Dear colleague,

You asked how far the −1/(2r) tail of the weighted density approximation (WDA) can be trusted when we estimate the ionisation energy of a magnesium atom. The assumption to inspect is that a distant electron sees the atom as a point. I use atomic units: lengths in bohr, energies in hartree unless I name another unit.

WHERE THE ASSUMPTION ENTERS

The WDA energy is

E = ½ ∫∫ n(r) n(r′) G(|r−r′|; n̄(r)) / |r−r′| dr dr′,

and n̄(r) is fixed at each point by the sum rule ∫ n(r′) G(|r−r′|; n̄(r)) dr′ = −1. Varying n gives three terms:

v₁(r) = ½ ∫ n(r′) G(|r−r′|; n̄(r)) / |r−r′| dr′
v₂(r) = ½ ∫ n(r′) G(|r−r′|; n̄(r′)) / |r−r′| dr′
v₃(r) = −∫ n(r′) G(|r−r′|; n̄(r′)) A(r′)/B(r′) dr′

Here B(r′) = ∫ n(r″) ∂G(|r′−r″|; n̄(r′))/∂n̄ dr″, and A(r′) is half the same integral with an extra factor 1/|r′−r″|. The third term follows from varying the sum rule, which gives δn̄(r′)/δn(r) = −G(|r−r′|; n̄(r′))/B(r′).

In v₁, put 1/|r−r′| ≈ 1/r. The sum rule then leaves v₁ = −1/(2r), half of the exact −1/r. That replacement is the point-atom assumption.

A MODEL HOLE

To go further I assume a Gaussian exchange hole, G = −C exp(−u²/λ²), with u = |r−r′|. Matching the sum rule and the exchange energy of the unpolarised uniform gas gives

λ = [4/(3√π)] [π/(3n̄)]^(1/3), C = 81/(64π) = 0.403.

For N = 12 electrons NC = 4.83, so the sum rule has a solution at every point. It also keeps λ(r′) below k(1+r′) for some constant k: with a larger λ the hole would contain more than one electron.

This disposes of v₂ and v₃ at large r, for an exponentially decaying density. Where r′ < √r, the Gaussian is smaller than any power of 1/r; where r′ > √r, the density is. The ratio A/B does not spoil this. Since ∂G/∂n̄ is positive, A/B is half a weighted mean of 1/u, and it stays bounded.

THE FIRST CORRECTION

For a spherical density and a smooth function f,

∫ n(r′) f(|r−r′|) dr′ = N [f(r) + (⟨r²⟩/6) ∇²f(r) + …],

where ⟨r²⟩ is the mean square radius per electron. Apply this at fixed n̄(r), first to G and then to G/u:

Sum rule: N [G + (⟨r²⟩/6)(G″ + 2G′/r)] = −1
Potential: 2v₁ = (N/r) [G + (⟨r²⟩/6) G″]

Eliminating G gives

v₁ = −1/(2r) − N⟨r²⟩ G′(r)/(6r²).

To leading order the sum rule reads NC exp(−r²/λ²) = 1, so r²/λ² = ln(NC) and G′ = 2 ln(NC)/(Nr). Therefore

v₁ = −1/(2r) − K/r³ + …, K = ⟨r²⟩ ln(NC)/3.

The correction is attractive: the hole weights the near side of the atom more than the far side.

HOW LARGE IT IS FOR MAGNESIUM

I model the atom by Slater shells with radial densities proportional to r^(2n) exp(−2ζr). They hold 2, 8 and 2 electrons for n = 1, 2, 3, with assumed exponents ζ = 11.7, 3.9 and 0.95. Each shell has mean square radius (2n+1)(2n+2)/(4ζ²), so ⟨r²⟩ = 2.92 and K = 1.53.

The increase of |v₁| over 1/(2r) is then as follows. The last column solves the sum rule and integrates v₁ numerically, without the expansion.

r (bohr) | from K/r³ (%) | full v₁ (%)
6 | 8.51 | 7.47
10 | 3.07 | 3.05

At r = 100 bohr the two corrections agree to within half a percent of their value.

For the ionisation energy, take minus the outermost level as the estimate and treat K/r³ to first order, with the n = 3 shell density held fixed. Outside a radius R it adds

ΔI = K (2ζ)³ e^(−X) (X³ + 3X² + 6X + 6)/720, X = 2ζR, with ζ = 0.95.

For R = 6 bohr this is 8.65 meV. The −1/(2r) tail contributes 127 meV from the same region, so the finite size of the atom adds 6.82 % to it.

Does the finite-size term catch up with the −1/(2r) tail if R is moved outwards? The plot shows what each contributes to the ionisation energy from outside R, with ζ = 0.95 and K = 1.53 held fixed. Both fall steeply, but the finite-size contribution stays the smaller and falls faster, so the gap between them widens on the logarithmic scale.

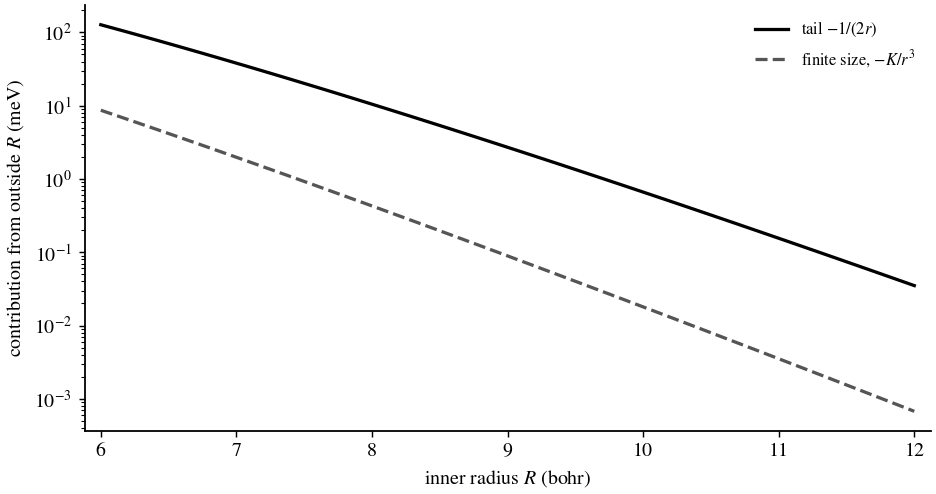

These are values of the model atom, and they concern v₁ outside R alone. Within that scope, the finite-size term is smaller than the half-strength tail it corrects. It also falls off as 1/r³, so it cannot restore the missing half of the exact −1/r.